# Thermal saturation of hydrogen-bond adhesion

Dear colleague,

When two hydroxylated wafer faces are in contact, hydrogen bonds across the gap add to the work needed to separate them. For $n$ independent bridging sites per unit area, each with binding free energy $G$, the contribution to the reversible work of adhesion is

$$
W_b=n k_BT\ln\!\left(1+e^{G/k_BT}\right),\qquad 
\theta=\frac{1}{1+e^{-G/k_BT}},
$$

where $\theta$ is the fraction of sites that are bridged at contact. I derive both formulas below by counting states, and then obtain the work again by adding up the pulling force. After that come the limits, the temperature dependence and a worked case for silica.

## Premises and conventions

Take two parallel faces of area $A$ at temperature $T$, separated by a gap $D$. Contact means $D=D_0$, and separation means $D\to\infty$. The derivation uses five premises.

1. **Sites.** There are $N=nA$ sites, fixed in position and therefore distinguishable. A site is a pair of facing groups, one on each wafer. At any instant it is either bridged or unbridged.
2. **Independence.** The energy is a sum of one term for each site and a remainder that does not depend on which sites are bridged. All sites are alike.
3. **Closed system.** No molecules enter or leave the gap during separation.
4. **Reversibility.** The faces are separated so slowly that the sites are in thermal equilibrium at every gap.
5. **No bridges at infinity.** The statistical weight of the bridged states, relative to the unbridged ones, vanishes as $D\to\infty$.

Let $z_u(D)$ be the sum of Boltzmann factors over all unbridged configurations of one site, and $z_b(D)$ the same sum over its bridged configurations. I define the binding free energy by

$$
G(D)=k_BT\ln\frac{z_b(D)}{z_u(D)},\qquad G\equiv G(D_0).
$$

With this sign, positive $G$ favours the bridge. Premise 5 reads $G(D)\to-\infty$ as $D\to\infty$.

Two points of bookkeeping follow from the definition. If either group of a pair can donate the hydrogen, both arrangements belong to $z_b$, and $G$ already contains their combined weight. If an unbridged group can bond to a neighbour on its own face without breaking the independence of the sites, that possibility belongs to $z_u$. Thus $G$ measures the advantage of a bridge over everything else the pair can do at the same gap. It is not the energy of a hydrogen bond between isolated groups.

## Step 1: the partition function

Choose $m$ of the $N$ sites to be bridged. This can be done in $\binom{N}{m}$ ways, and by premise 2 each choice has the weight $z_b^m z_u^{N-m}$. Let $Z_r(D)$ be the partition function of the remainder. The binomial theorem gives

$$
Z(D)=Z_r\sum_{m=0}^{N}\binom{N}{m}z_b^m z_u^{N-m}
=Z_r\,(z_u+z_b)^N .
$$

Take out the factor $z_u^N$ and use the definition of $G(D)$:

$$
Z(D)=Z_r(D)\,z_u(D)^N\left(1+e^{G(D)/k_BT}\right)^N .
$$

The Helmholtz free energy $F=-k_BT\ln Z$ therefore splits into two parts,

$$
F(D)=F_0(D)-N k_BT\ln\!\left(1+e^{G(D)/k_BT}\right),
$$

with $F_0=-k_BT\ln(Z_r z_u^N)$. The first part is the free energy the same system would have if bridging were forbidden.

## Step 2: the work of adhesion

For a closed system at constant temperature, the reversible work done on it equals the increase in its Helmholtz free energy. Per unit area,

$$
W=\frac{F(\infty)-F(D_0)}{A}.
$$

Insert the split form of $F$. The terms in $F_0$ give $W_0=[F_0(\infty)-F_0(D_0)]/A$, the work of adhesion without bridges. The logarithm vanishes at infinity, because there $e^{G(D)/k_BT}\to0$. What remains is its value at contact:

$$
W=W_0+W_b,\qquad
W_b=n k_BT\ln\!\left(1+e^{G/k_BT}\right).
$$

This is the first result. It also settles what "contribution" means: $W_b$ is the difference between the work of adhesion with bridging allowed and with bridging forbidden. Forces between the faces that do not depend on the bridges are in $W_0$.

## Step 3: the bridged fraction

At contact, write $y=e^{G/k_BT}$. Dividing each term of the binomial sum by the total gives the probability of finding $m$ bridges,

$$
p_m=\binom{N}{m}\frac{y^m}{(1+y)^N}.
$$

Since $y\,\dfrac{d}{dy}y^m=m\,y^m$, the mean number of bridges is

$$
\langle m\rangle=\frac{1}{(1+y)^N}\,y\frac{d}{dy}(1+y)^N=\frac{Ny}{1+y}.
$$

Dividing by $N$ gives $\theta=y/(1+y)=1/(1+e^{-G/k_BT})$, the second result.

The two results are linked. Differentiating $W_b$ at constant $T$ and $n$ gives

$$
\left(\frac{\partial W_b}{\partial G}\right)_{T,n}
=n\,\frac{e^{G/k_BT}}{1+e^{G/k_BT}}=n\theta .
$$

A small increase in binding free energy thus raises the work of adhesion in proportion to the number of bridges present at contact.

## Step 4: the same work from the pulling force

You pull on wafers and do not count states, so here is the mechanical route. The tension per unit area needed to hold the gap at $D$ is $\sigma(D)=A^{-1}\,dF/dD$. Its part due to bridges is

$$
\sigma_b(D)=-n\,\theta(D)\,\frac{dG(D)}{dD},\qquad
\theta(D)=\frac{1}{1+e^{-G(D)/k_BT}} .
$$

As a concrete case, let a bridge act as a spring of stiffness $\kappa$ that is relaxed at contact. With $x=D-D_0$, this model sets

$$
G(x)=G-\tfrac12\kappa x^2 .
$$

Then $-dG/dx=\kappa x$, so every bridged site carries the spring force $\kappa x$, and the tension is that force times the density of bridged sites. The work is

$$
W_b=n\int_0^\infty\frac{\kappa x\,dx}{1+e^{(\kappa x^2/2-G)/k_BT}} .
$$

Substitute the stretching energy $u=\tfrac12\kappa x^2$, for which $du=\kappa x\,dx$:

$$
W_b=n\int_0^\infty\frac{du}{1+e^{(u-G)/k_BT}} .
$$

The function $-k_BT\ln\!\left(1+e^{(G-u)/k_BT}\right)$ has the integrand as its derivative. It vanishes at the upper limit, and at the lower limit it equals $-k_BT\ln(1+e^{G/k_BT})$. The difference reproduces the result of Step 2. The stiffness has dropped out: a stiffer bridge pulls harder over a shorter distance.

The integral also shows how a bridge yields. The integrand is the probability that a site is still bridged when its stretching energy is $u$. For fixed $G>0$ and $T\to0$ it becomes a step, equal to one for $u<G$ and zero for $u>G$. Each site then holds until its stretching energy reaches $G$, and the work per site is $G$. At finite temperature the step is rounded. Some sites are open before $u=G$, and some are bridged beyond it.

## Step 5: strong and weak binding

To see the saturation, take $e^{G/k_BT}$ out of the bracket in $W_b$:

$$
W_b=nG+n k_BT\ln\!\left(1+e^{-G/k_BT}\right).
$$

For every $v>0$ we have $0<\ln(1+v)<v$. With $v=e^{-G/k_BT}$ this gives

$$
nG<W_b<nG+n k_BT\,e^{-G/k_BT}.
$$

When $G/k_BT\to+\infty$, both bounds approach $nG$. Hence $W_b\to nG$ and $\theta\to1$. This is the saturation: all sites are bridged, and further binding free energy adds to the work at the full rate $n$.

When $G/k_BT\to-\infty$, the expansion $\ln(1+y)=y-y^2/2+\dots$ gives

$$
W_b\to n k_BT\,e^{G/k_BT},\qquad \theta\to e^{G/k_BT}.
$$

Between the limits, at $G=0$, half of the sites are bridged and $W_b=n k_BT\ln2$. The work is positive even here, because contact gives each site a second class of states with the same weight as the first.

That remark can be made quantitative. Define the entropy of the choice between bridged and unbridged, per site and in units of $k_B$, as

$$
s(\theta)=-\theta\ln\theta-(1-\theta)\ln(1-\theta).
$$

From the formula for $\theta$ we have $G/k_BT=\ln\theta-\ln(1-\theta)$ and $\ln(1+e^{G/k_BT})=-\ln(1-\theta)$. Therefore

$$
\theta\frac{G}{k_BT}+s(\theta)=-\ln(1-\theta)
\quad\Longrightarrow\quad
W_b=n\theta G+n k_BT\,s(\theta).
$$

The first term is the binding free energy of the bridges present. The second is the free energy gained because the bridges can be distributed over the sites in many ways. For this reason $n\theta G$ alone, the number of bridges times their strength, is too low as an estimate of the reversible work.

Step 5 is summed up by plotting $W_b$ against the binding free energy, together with the saturated form $nG$ (set to zero for $G<0$) and the term $n\theta G$; in units of $n k_BT$ and $k_BT$ the curves hold for any fixed $n$ and $T$. The full work lies above both other curves, by $\ln 2$ at $G=0$, and all three merge when binding is strong.

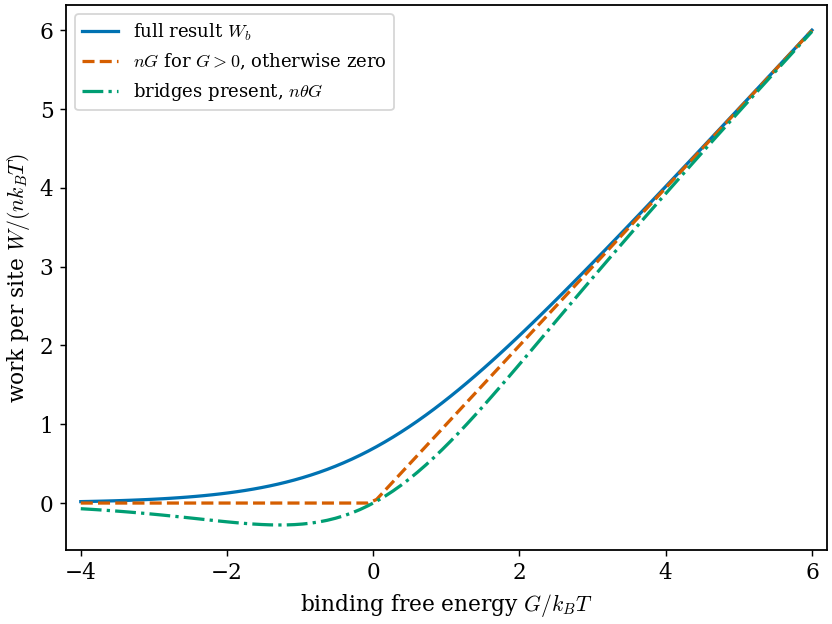

## Step 6: what heating does

The binding free energy itself depends on temperature. Let $\varepsilon$ be the energy released when a site at contact becomes bridged, and $\Delta$ the entropy it loses, so that

$$
G=\varepsilon-T\Delta .
$$

Take $\varepsilon$, $\Delta$ and $n$ as independent of temperature, and keep $D_0$ fixed. With $g=G/k_BT=\varepsilon/k_BT-\Delta/k_B$ we have $dg/dT=-\varepsilon/k_BT^2$. The bridged fraction changes as

$$
\frac{d\theta}{dT}=\theta(1-\theta)\frac{dg}{dT}
=-\theta(1-\theta)\frac{\varepsilon}{k_BT^2}.
$$

For $\varepsilon>0$, heating opens bridges. For the work, the product rule gives

$$
\frac{dW_b}{dT}=n k_B\ln(1+e^{g})-n\theta\frac{\varepsilon}{T}.
$$

Now replace $\varepsilon/T$ by $k_Bg+\Delta$ and use $\ln(1+e^g)-\theta g=s(\theta)$ from Step 5:

$$
\frac{dW_b}{dT}=n\left[k_B\,s(\theta)-\theta\Delta\right].
$$

Two entropies compete. The freedom to choose which sites are bridged makes the work rise on heating, while the entropy lost in each bridge makes it fall. The work decreases when $\Delta>k_B s(\theta)/\theta$. If $\Delta=0$ and $\varepsilon>0$, the work rises although bridges are opening. A change in $W_b$ with temperature is therefore no direct measure of the change in the number of bridges.

## Step 7: from the work back to the binding free energy

If you have separated $W_b$ from $W_0$, the first result can be inverted. Divide by $n k_BT$, exponentiate and subtract one:

$$
G=k_BT\ln\!\left(e^{W_b/n k_BT}-1\right),\qquad W_b>0 .
$$

At given $n$ and $T$, a small error $\delta W_b$ leads to $\delta G=\delta W_b/(n\theta)$, by the derivative in Step 3. With few bridges the inferred $G$ is thus sensitive to the error in the work. Near saturation the factor tends to $1/n$.

## Illustration: two fully hydroxylated silica faces

Let each face carry 4.6 silanols per square nanometre, and let the temperature be 300 K. I assume that every silanol faces one partner on the other wafer and can bridge to that partner alone. One pair is one site, so $n$ is 4.6 nm$^{-2}$. Adding the silanols of both faces would count each site twice.

For the bridge I assume a released energy $\varepsilon$ of 0.2 eV and an entropy loss $\Delta$ of 6 $k_B$. The numbers below belong to this model.

**Binding free energy.** From $G=\varepsilon-T\Delta$ we obtain $G$ = 44.9 meV, which is 1.74 in units of $k_BT$.

**Bridged fraction.** The formula of Step 3 gives $\theta$ = 0.850. The density of bridges at contact is $n\theta$ = 3.91 nm$^{-2}$.

**Work of adhesion.** The contribution of the bridges is

$$
W_b=n k_BT\ln(1+e^{G/k_BT}),
$$

which evaluates to **36.2 mJ/m²**. Three related quantities show how it is made up:

| Quantity | Value in mJ/m² |
|---|---:|
| Saturated form, $nG$ | 33.1 |
| Binding of the bridges present, $n\theta G$ | 28.1 |
| Entropy of distribution, $n k_BT\,s(\theta)$ | 8.05 |

The last two rows add up to $W_b$, as Step 5 requires. The work exceeds $nG$ by 3.09 mJ/m², although not all sites are bridged.

**Heating.** The formula of Step 6 gives $dW_b/dT$ = −0.297 mJ/(m² K). The assumed entropy loss of a bridge is larger than $k_B s(\theta)/\theta$, which is 0.497 $k_B$, so in this model the hydrogen-bond contribution decreases on heating.